Question

In semiclassical transition-state theory the barrier action θ comes from the second-order vibrational energy, with the reaction mode F treated as an oscillator of imaginary frequency. For two bound modes, a cubic term f q s²/2 gives the anharmonic constant x_FF a denominator that vanishes at the 2:1 Fermi resonance. What does the same term add to x_FF at a saddle point? Can it resonate there, and does it raise or lower θ? I would like to see each step, with numbers for a proton coupled to the O–O stretch, as at the saddle of malonaldehyde.

Answer

With barrier frequency iω and bound frequency ω_k, the term adds

+ħ²f²(8ω² + 3ω_k²) / [16ω²ω_k²(4ω² + ω_k²)]

to x_FF. This is positive and has no pole at positive ω and ω_k. It makes θ smaller than for a parabolic barrier of the same effective height and frequency. The coupling also shifts that height and frequency, so the comparison with the uncoupled barrier has a separate condition, derived in section 6.

1. Premises

(a) The coordinates are mass-weighted: s is the barrier mode and q the bound mode. The Hamiltonian is H = (p_s² + p_q²)/2 + V, with

V = V₀ − ω²s²/2 + ω_k²q²/2 + f q s²/2.   (1)

The angular frequencies ω and ω_k are real and positive, and f is real. There is no other anharmonic term and no rotation.

(b) The associated bound problem has +ω_F²s²/2 in place of −ω²s²/2. Its energy is treated as a formal power series in f and cut after f². With quantum numbers m for s and n for q, write M = m + ½ and N = n + ½. The constants G₀, x_FF and x_kF are energies, defined by

E = V₀ + G₀ + ħω_F M + ħω_k N + x_FF M² + x_kF MN.   (2)

Section 3 shows that no further term arises at this order.

(c) The prescription of semiclassical transition-state theory is adopted. The saddle is reached from (2) by the replacements

ω_F → iω,   M → iθ/π,   (3)

and the transmission probability at total energy E in the channel n is P = 1/[1 + exp(2θ)].

For f = 0, (2) and (3) give the action

θ₀ = π(V₀ + ħω_k N − E)/(ħω).   (4)

The sign convention is therefore that θ is positive below the barrier top, and a smaller θ means a larger P.

2. Why f is a curvature coupling

The path of steepest descent, with parameter λ, obeys

ds/dλ = −∂V/∂s = ω²s − f q s,
dq/dλ = −∂V/∂q = −ω_k²q − f s²/2.

It leaves the saddle along s, so try q = −κs²/2. To order s², the first equation gives dq/dλ = −κω²s², and the second gives dq/dλ = (κω_k² − f)s²/2. Equating the two,

κ = f/(2ω² + ω_k²).

The curvature of the path at the saddle is |κ|. At fixed frequencies, a term proportional to f² is thus proportional to the squared curvature.

3. Second-order energy of the bound problem

Take ω_F/ω_k such that the unperturbed levels are nondegenerate. In ladder operators,

s = √(ħ/(2ω_F)) (b_F + b_F†),   q = √(ħ/(2ω_k)) (b_k + b_k†),

so the perturbation is

f q s²/2 = g (b_k + b_k†)(b_F + b_F†)²,   g² = ħ³f²/(32ω_kω_F²).

It changes n by one, so its diagonal elements, and with them the first-order energy, vanish. The factor (b_F + b_F†)² has the diagonal element 2m + 1, the element √((m+1)(m+2)) to m + 2, and the element √(m(m−1)) to m − 2. Six states are therefore coupled to (m, n). Each line below gives the state, the squared matrix element divided by g², and the initial minus the intermediate energy divided by ħ.

(m, n+1):   (2m+1)²(n+1);   −ω_k
(m, n−1):   (2m+1)²n;   +ω_k
(m+2, n+1):   (m+1)(m+2)(n+1);   −(2ω_F + ω_k)
(m−2, n−1):   m(m−1)n;   +(2ω_F + ω_k)
(m+2, n−1):   (m+1)(m+2)n;   −(2ω_F − ω_k)
(m−2, n+1):   m(m−1)(n+1);   +(2ω_F − ω_k)

The Rayleigh–Schrödinger second-order energy E₂ is the sum of the squared elements divided by the energy differences. Put A = M² + 3/4. Then (2m+1)² = 4M², (m+1)(m+2) = A + 2M and m(m−1) = A − 2M, while n + 1 = N + ½ and n = N − ½. Adding the lines in pairs gives

E₂ = (g²/ħ) [ −4M²/ω_k − (A + 4MN)/(2ω_F + ω_k) + (A − 4MN)/(2ω_F − ω_k) ].

Over a common denominator, the last two fractions combine to give

E₂ = (g²/ħ) [ −4M²/ω_k + (2ω_k A − 16ω_F MN)/(4ω_F² − ω_k²) ].

This contains a term in M², a term in MN and a constant, as (2) requires. Inserting g² and collecting them,

x_FF = −ħ²f²(8ω_F² − 3ω_k²) / [16ω_F²ω_k²(4ω_F² − ω_k²)],
x_kF = −ħ²f² / [2ω_Fω_k(4ω_F² − ω_k²)],
G₀ = 3ħ²f² / [64ω_F²(4ω_F² − ω_k²)].   (5)

All three have a pole at ω_k = 2ω_F. This is the Fermi resonance: the coupled states (m, n) and (m+2, n−1) then have the same unperturbed energy.

4. Continuation to the saddle

Put ω_F = iω and define

D = 4ω² + ω_k².

Three factors in x_FF change sign: ω_F² becomes −ω², 8ω_F² − 3ω_k² becomes −(8ω² + 3ω_k²), and 4ω_F² − ω_k² becomes −D. Together with the leading minus sign in (5), they give a plus:

x_FF = ħ²f²(8ω² + 3ω_k²) / (16ω²ω_k²D).   (6)

The other two constants become

x_kF = −iy,   y = ħ²f²/(2ωω_k D),   G₀ = 3ħ²f²/(64ω²D).   (7)

For f ≠ 0, which is taken from here on, x_FF, y and G₀ are all positive, whatever the sign of f.

The resonance denominators 2ω_F ± ω_k have become 2iω ± ω_k. An imaginary number cannot cancel a nonzero real one, and both denominators have the squared modulus D > 0. So the coupling in (1) has no Fermi resonance between the barrier mode and the bound mode, at any ratio of the frequencies.

Since 8ω² + 3ω_k² = 2D + ω_k², (6) can also be written

x_FF = ħ²f²C/(16ω²),   C = 2/ω_k² + 1/D.   (8)

Because 0 < 1/D < 1/ω_k², the product Cω_k² lies between 2 and 3. At ω_k = 2ω, the ratio at which the bound problem diverges, x_FF has the finite value 5ħ²f²/(128ω⁴).

5. The same constant from the tunnelling orbit

Equation (8) also follows without the replacements (3), from classical motion in imaginary time τ = it. This change of variable reverses the sign of the force. With primes for d/dτ,

s″ = −ω²s + f q s,   q″ = ω_k²q + f s²/2,

and E = V − (s′² + q′²)/2 is conserved. For a periodic orbit, define the action by 2ħθ = ∮(s′² + q′²) dτ.

To lowest order the orbit is s = a cos ντ, with amplitude a and with ν tending to ω as f tends to zero. The equation for q becomes

q″ − ω_k²q = (f a²/4)(1 + cos 2ντ).

Its homogeneous solutions exp(±ω_kτ) are not periodic, so the periodic solution is unique:

q = −(f a²/4) [ 1/ω_k² + cos 2ντ/(ω_k² + 4ν²) ].

Here the absence of resonance has a mechanical form. In imaginary time s oscillates but q has no free oscillation, so the drive at 2ν has no natural frequency to match.

Insert this q into the equation for s. To order f², ν may be replaced by ω inside the denominator. The product cos 2ντ cos ντ equals (cos ντ + cos 3ντ)/2. The third harmonic adds a correction of order f² to s, which affects ν at higher order. Balancing the terms in cos ντ gives

ν² = ω² + (f²a²/4)[1/ω_k² + 1/(2D)] = ω² + f²a²C/8,

so that ν = ω + f²a²C/(16ω) to this order. The leading action is 2ħθ = πωa², which eliminates the amplitude:

ν = ω + ħf²Cθ/(8πω²).

Along a family of periodic orbits, the derivative of the action with respect to the orbit's energy is the period. The energy of the motion in the inverted potential is −E, so d(2ħθ)/dE = −2π/ν, or −dE/dθ = ħν/π. Integrating from θ = 0, where E = V₀,

V₀ − E = ħωθ/π + [ħ²f²C/(16ω²)] (θ/π)².

The coefficient of (θ/π)² is the x_FF of (8), with the same sign.

6. The effect on θ

Apply (3) to the whole of (2). The term ħω_F M becomes −ħωθ/π, the term x_FF M² becomes −x_FF(θ/π)², and x_kF MN becomes +yNθ/π. Define the depth below the effective barrier top, and the effective frequency, by

Δ = V₀ + G₀ + ħω_k N − E,   ħΩ = ħω − yN.

Then (2) reads

Δ = ħΩ θ/π + x_FF (θ/π)².   (9)

If ħ tends to zero at fixed ħθ and n, the terms in G₀, ħω_k N and y drop out, and (9) reduces to the orbit result of section 5.

The root of (9) that tends to θ₀ as f tends to zero is

θ = 2πΔ / [ ħΩ + √(ħ²Ω² + 4x_FF Δ) ].   (10)

It is taken for Ω > 0 and a positive radicand. The truncation in premise (b) further presupposes that yN and x_FF|θ|/π are small compared with ħω.

A parabolic barrier with the same Δ and Ω has the action θ_par = πΔ/(ħΩ). Dividing (9) by ħΩ/π gives

θ_par − θ = x_FF θ²/(πħΩ).   (11)

The right side is positive for Δ ≠ 0. The positive x_FF therefore lowers θ and raises P relative to that parabola, both below and above the barrier top.

To compare instead with the uncoupled barrier at the same E and n, note from (4) that ħωθ₀/π = Δ − G₀. Substituting (9),

ħω(θ₀ − θ)/π = x_FF(θ/π)² − yNθ/π − G₀.

The right side has one negative and one positive zero. The positive one is

θ_c = π [ yN + √(y²N² + 4x_FF G₀) ] / (2x_FF),   (12)

which is independent of f, because x_FF, y and G₀ are each proportional to f². For 0 < θ < θ_c the higher top and lower effective frequency prevail, and θ > θ₀. For θ > θ_c the x_FF term prevails, and θ < θ₀.

7. Numbers for a malonaldehyde-type saddle

Take a symmetric O–H···O model described by (1). Its parameters are assumed, so the results belong to the model and are not data for malonaldehyde. Let z be the displacement of the proton from the midpoint, and R the change in the O–O distance. Give z the hydrogen mass m_H = 1 amu, and give R the reduced mass μ = 8.0 amu of two oxygen atoms of 16 amu each. Then s = z√m_H and q = R√μ, and a coupling K R z²/2 corresponds to f = K/(m_H√μ).

Assume a barrier wavenumber ω/(2πc) = 1200 cm⁻¹, an O–O stretch wavenumber ω_k/(2πc) = 600 cm⁻¹, and |K| = 20 eV/Å³. With energies quoted as wavenumbers E/(hc), (6) and (7) give

x_FF = +30.9 cm⁻¹,   y = 14.1 cm⁻¹,   G₀ = 0.66 cm⁻¹.

In the channel n = 0 the effective barrier quantum is ħΩ = 1193 cm⁻¹. Let d = V₀ + ħω_k/2 − E be the depth below the uncoupled barrier top, so that Δ = d + G₀. Equation (12) gives θ_c = 0.942, reached at d = 360 cm⁻¹. At one depth on each side of this value, (10) and (4) give the following, with P₀ the transmission probability for f = 0.

d = 200 cm⁻¹:   θ = 0.526,   θ_par = 0.528,   θ₀ = 0.524,   P/P₀ = 0.996

d = 1000 cm⁻¹:   θ = 2.580,   θ_par = 2.635,   θ₀ = 2.618,   P/P₀ = 1.078

The expansion parameters are yN/(ħω) = 0.0059 and, at the greater depth, x_FF θ/(πħω) = 0.021. At both depths θ is below θ_par, as (11) requires. At the smaller depth θ still exceeds θ₀. At the greater depth it lies below θ₀, and the coupling to the O–O stretch raises the model's transmission probability from 0.00529 to 0.00571.

The difference θ − θ₀ bends over and falls through zero at d = 360 cm⁻¹, beyond which the coupling lowers the action of the uncoupled barrier. It is plotted against d together with θ_par − θ₀, for n = 0, |K| = 20 eV/Å³, and barrier and stretch wavenumbers of 1200 and 600 cm⁻¹. The gap between the straight line and the curve is the x_FF term of (11), which grows as θ² and keeps θ below θ_par on both sides of the effective barrier top.

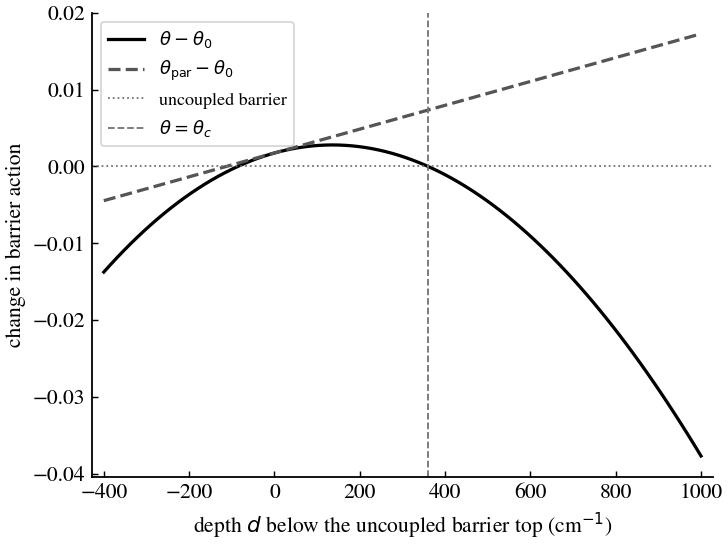

